# What a starved trench floor does to the ozone-TEOS thickness deficit

Dear colleague,

The late thickness deficit $h_0\ln(R_\infty/R_0)$ of a substrate-sensitive ozone-TEOS oxide rests on a premise about the gas: the growing surface sees the same precursor concentration from the first layer to the last. I keep that premise for the nitride top of your trench and drop it for the silicon floor. The floor then acquires a deficit of its own, which grows with deposition time and eats into the thickness lead that selective fill is meant to provide.

## The result with steady supply

Let $h$ be the film thickness, $R_0$ the rate on the bare substrate, $R_\infty>R_0$ the rate on thick oxide, and $h_0$ the thickness over which the film masks its substrate. The growth law is

$$\frac{dh}{dt}=R(h)=R_\infty-(R_\infty-R_0)\,e^{-h/h_0},\qquad h(0)=0 .$$

I measure time by the thickness $x=R_\infty t$ that growth at the full rate would have given, and write $\rho=R_\infty/R_0$. For $u=e^{h/h_0}$ the law becomes linear,

$$h_0\frac{du}{dx}=u-\left(1-\frac1\rho\right),\qquad u(0)=1,$$

with the solution

$$e^{h/h_0}=1-\frac1\rho+\frac1\rho\,e^{x/h_0}.$$

The deficit $D=x-h$ follows by taking the logarithm:

$$D(x)=\Lambda-h_0\ln(1+z),\qquad \Lambda=h_0\ln\rho,\qquad z=(\rho-1)e^{-x/h_0}.$$

As $x/h_0\to\infty$, $z$ vanishes and $D\to\Lambda$. More deposition then adds equally to the film and to the reference.

## Where the premise enters

The symbol $R_\infty$ does two jobs. It is the rate that the film approaches, and it is the rate of the reference growth $R_\infty t$. The deficit settles to a constant because these two rates are equal.

To see what happens when they differ, let a prescribed supply factor $\sigma(t)$ multiply the whole growth law, so that $dh/dt=\sigma(t)R(h)$. The film follows the same solution as before, with $x$ replaced by $R_\infty\int_0^t\sigma\,dt'$. If that integral grows without bound, the late deficit relative to $R_\infty t$ is

$$\Lambda+R_\infty\int_0^t\left[1-\sigma(t')\right]dt' .$$

The first term is the memory of the substrate. The second is the accumulated loss of supply. A constant $\sigma<1$ makes the second term grow in proportion to time, however close $\sigma$ is to 1. For a trench floor, $\sigma$ has to be found from transport.

## A model of the trench

I take a trench of initial depth $H$, with these premises:

- The precursor has concentration $c_0$ at the surface of the top film and at the trench mouth. Ozone is uniform everywhere.
- Growth is of first order in the precursor. On thick oxide the surface consumes a flux $kc$, so that $R_\infty=\Omega kc_0$, with $\Omega$ the film volume per precursor molecule consumed.
- The precursor crosses the trench by steady one-dimensional diffusion with an effective diffusivity $D_g$. The motion of the film surfaces is left out of the flux balance.
- The sidewalls consume no precursor and gather no film. The edges of the top film continue the walls upward, so the width stays constant.
- The nitride top obeys the masking law above. The silicon floor has the thick-oxide coefficient $k$ from the first layer.

The last premise gives the two surfaces different starting rates, $R_0$ on nitride and $R_\infty$ on silicon at equal concentration. It also makes the floor deficit a pure supply effect, since the steady-supply result for the floor is zero. I lift it near the end.

Let $h_N$ and $h_S$ be the film thicknesses on nitride and silicon. The diffusion path runs from the surface of the top film to that of the floor film:

$$L=H+h_N-h_S .$$

With concentration $c_S$ at the floor, diffusion and consumption balance:

$$\frac{D_g(c_0-c_S)}{L}=kc_S
\quad\Longrightarrow\quad
\frac{c_S}{c_0}=\frac{1}{1+L/\ell},\qquad \ell=\frac{D_g}{k}.$$

The length $\ell$ measures how far the precursor can diffuse before transport resists as strongly as the surface reaction. The floor grows according to

$$\frac{dh_S}{dx}=\frac{1}{1+L/\ell}.$$

## The first correction

Call the floor deficit $d=x-h_S$. The nitride deficit is still $D=x-h_N$, because the top has open supply. Hence

$$L=H-D+d,\qquad \frac{dd}{dx}=\frac{L}{\ell+L},\qquad d(0)=0 .$$

The first relation couples the two surfaces. A slow nitride top shortens the path to the floor, and a starved floor lengthens it.

Now expand in $1/\ell$ at fixed $H$, $h_0$, $\rho$ and $x$. Since $d$ is itself of order $1/\ell$, it drops out of $L$ at this order, and

$$\frac{dd_1}{dx}=\frac{H-D(x)}{\ell}.$$

To integrate $D$ I need

$$F(z)=\int_0^z\frac{\ln(1+u)}{u}\,du=-\mathrm{Li}_2(-z),$$

where $\mathrm{Li}_2$ is the dilogarithm. From $dz/dx=-z/h_0$ one obtains

$$\int_0^x\ln(1+z)\,dx'=h_0\left[F(\rho-1)-F(z)\right],$$

and therefore

$$d_1(x)=\frac{(H-\Lambda)\,x+h_0^2\left[F(\rho-1)-F(z)\right]}{\ell}.$$

Once $z$ has vanished, this is a straight line in time:

$$d_1\to\frac{(H-\Lambda)R_\infty t+h_0^2F(\rho-1)}{\ell}.$$

The slope contains $H-\Lambda$, the path length left after the nitride top has fallen behind by its full deficit. The constant term records the early stage, when that deficit was still building up and the path was longer.

The quantity that matters for selective fill is the lead of the floor film over the top film,

$$h_S-h_N=D-d .$$

Steady supply predicts that it rises to $\Lambda$ and stays there. With the correction, it falls at late times at the rate $(H-\Lambda)R_\infty/\ell$. The substrate memory remains finite, while the supply loss keeps accumulating.

## How large it is in your trench

Take a depth $H$ of 600 nm. All other inputs are assumed parameters of the model: $R_\infty$ = 3 nm/s, $R_0$ = 1 nm/s, $h_0$ = 40 nm, $D_g$ = 5 × 10⁻⁶ m²/s and $k$ = 0.5 m/s. They give $\ell$ = 10 µm and $H/\ell$ = 0.0600. The steady-supply lead is $\Lambda$ = 43.9 nm.

I evaluate the correction at $x=H$, which is reached after 200 s. At that moment steady supply would have brought the floor film level with the original nitride plane. The first-order deficit leaves it 33.6 nm below that plane. The table follows the two deficits up to this point, with the $z$-dependent terms retained.

| Time (s) | Nitride deficit $D$ (nm) | Floor deficit $d_1$ (nm) | Lead $D-d_1$ (nm) |
|---:|---:|---:|---:|
| 50 | 42.1 | 8.56 | 33.5 |
| 100 | 43.9 | 16.9 | 27.0 |
| 200 | 43.9 | 33.6 | 10.4 |

The correction at the end is 0.764 times the predicted lead, although $H/\ell$ is much smaller than that. The reason lies in the formula. Apart from the constant term, the ratio at $x=H$ is

$$\frac{d_1}{\Lambda}\simeq\frac{H}{\ell}\,\frac{H-\Lambda}{\Lambda}.$$

A small fractional loss of rate acts over the whole fill, whereas the lead was earned during the masking stage.  The constant term contributes 0.230 nm here, so the slope carries most of the correction.

## The lead has a maximum

To first order the lead changes as

$$\frac{d(D-d_1)}{dx}=\frac{z}{1+z}-\frac{H-\Lambda+h_0\ln(1+z)}{\ell}.$$

The first term is the rate at which nitride falls behind, and the second is the rate at which the floor does. At the start, $z=\rho-1$ and the difference is $1-1/\rho-H/\ell$, which is positive for these inputs. At late times it tends to $-(H-\Lambda)/\ell$, which is negative.

The sign changes once. The derivative of the right-hand side with respect to $z$ is

$$\frac{1}{1+z}\left(\frac{1}{1+z}-\frac{h_0}{\ell}\right),$$

and it is positive over the whole range $0\le z\le\rho-1$ when $\rho h_0<\ell$, as it is here. Since $z$ falls steadily with time, the lead rises to a single maximum and then declines. In the model trench the maximum comes at 46.9 s and amounts to 33.6 nm. The steady-supply value $\Lambda$ is not reached.

With steady supply the lead levels off at $\Lambda$, whereas with a starved floor it passes through its maximum and then falls almost along a straight line. The curves show $D$ and the first-order lead $D-d_1$ against time for $H$ = 600 nm, with the assumed parameters held at the values above. The vertical gap between them is the floor deficit $d_1$.

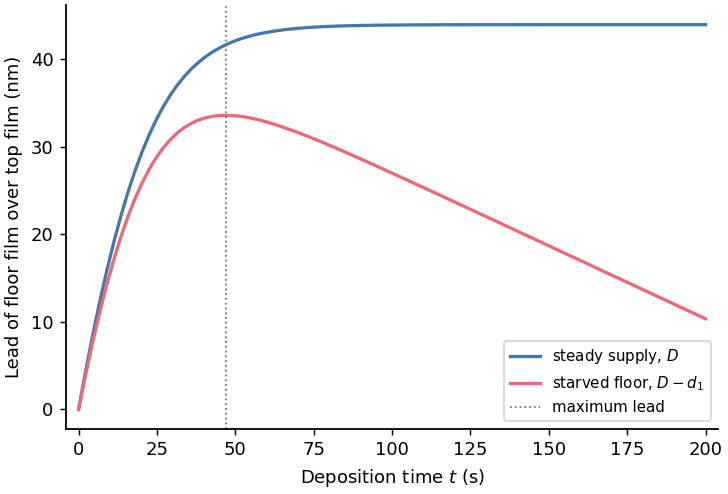

## What the first order leaves out

The equation for $d$ also provides bounds on its full solution, so the size of the higher orders can be checked. Because $0\le D<\Lambda<H$ and $d\ge0$, the path obeys $L\ge H-D$. In the other direction,

$$\frac{dd}{dx}\le\frac{L}{\ell}\le\frac{H+d}{\ell}
\quad\Longrightarrow\quad
d\le H\left(e^{x/\ell}-1\right).$$

The function $L/(\ell+L)$ increases with $L$. Inserting the smallest and the largest permitted path therefore brackets the deficit:

$$\int_0^x\frac{H-D}{\ell+H-D}\,dx'\;\le\; d(x)\;\le\;\int_0^x\frac{L_+}{\ell+L_+}\,dx',$$

$$L_+=H-D+H\left(e^{x'/\ell}-1\right).$$

At $x=H$ the bounds are 31.8 nm and 32.8 nm. The first-order value lies above both. It overstates the floor deficit of the model by at least 0.795 nm and at most 1.78 nm. The remaining lead is accordingly between 11.1 nm and 12.1 nm. More than half of the predicted lead is lost even at the lower bound on $d$.

## The depth at which selectivity is spent

Setting $d_1=\Lambda$ at $x=H$, with $z$ taken as zero, gives a quadratic equation for the depth:

$$H_c^2-\Lambda H_c+h_0^2F(\rho-1)-\ell\Lambda=0,$$

$$H_c=\frac{\Lambda}{2}+\sqrt{\frac{\Lambda^2}{4}+\ell\Lambda-h_0^2F(\rho-1)} .$$

For the assumed parameters $H_c$ is 684 nm. To first order, a deeper trench has lost its lead by the time $x=H$. When $\ell$ is much larger than $\Lambda$ and $h_0^2F(\rho-1)/\Lambda$, the depth approaches $\sqrt{\ell\Lambda}$. Doubling the substrate deficit then raises the permitted depth by a factor $\sqrt2$.

## If silicon also starts slowly

Suppose the floor has its own starting rate $R_S<R_\infty$ and the same masking length $h_0$. Its surface coefficient is now $kR(h_S)/R_\infty$, with $R_S$ in place of $R_0$ in $R(h)$. The flux balance makes the two resistances add:

$$\left(\frac{dh_S}{dt}\right)^{-1}=\frac{1}{R(h_S)}+\frac{L}{\ell R_\infty}.$$

Multiplying by $R_\infty$ and integrating over the floor thickness gives

$$R_\infty t-h_S=\Lambda_S+h_0\ln\left[1-\left(1-\frac{R_S}{R_\infty}\right)e^{-h_S/h_0}\right]+\frac1\ell\int_0^{h_S}L\,dh,$$

with $\Lambda_S=h_0\ln(R_\infty/R_S)$. The first two terms are the substrate deficit, which tends to $\Lambda_S$. The last is the supply deficit. A slow start on silicon thus lowers the steady-supply lead to $\Lambda-\Lambda_S$. It also leaves a longer late path, $H-\Lambda+\Lambda_S$, so to first order the lead declines at the rate $(H-\Lambda+\Lambda_S)R_\infty/\ell$.

## A measurement that separates the two effects

On unpatterned nitride and silicon there is no trench path, so $L=0$ for both films. If both see $c_0$, and silicon starts at $R_\infty$, their late thickness difference is $\Lambda$. The trench then supplies $\ell$. Measure the lead at two late times $t_1<t_2$ and call the values $\Delta_1$ and $\Delta_2$. To first order,

$$\ell=\frac{(H-\Lambda)R_\infty(t_2-t_1)}{\Delta_1-\Delta_2}.$$

For the model trench the lead falls by 0.167 nm/s. Two trench depths provide a check within the same premises: the rate of decline should be proportional to $H-\Lambda$, while the unpatterned difference $\Lambda$ stays the same. 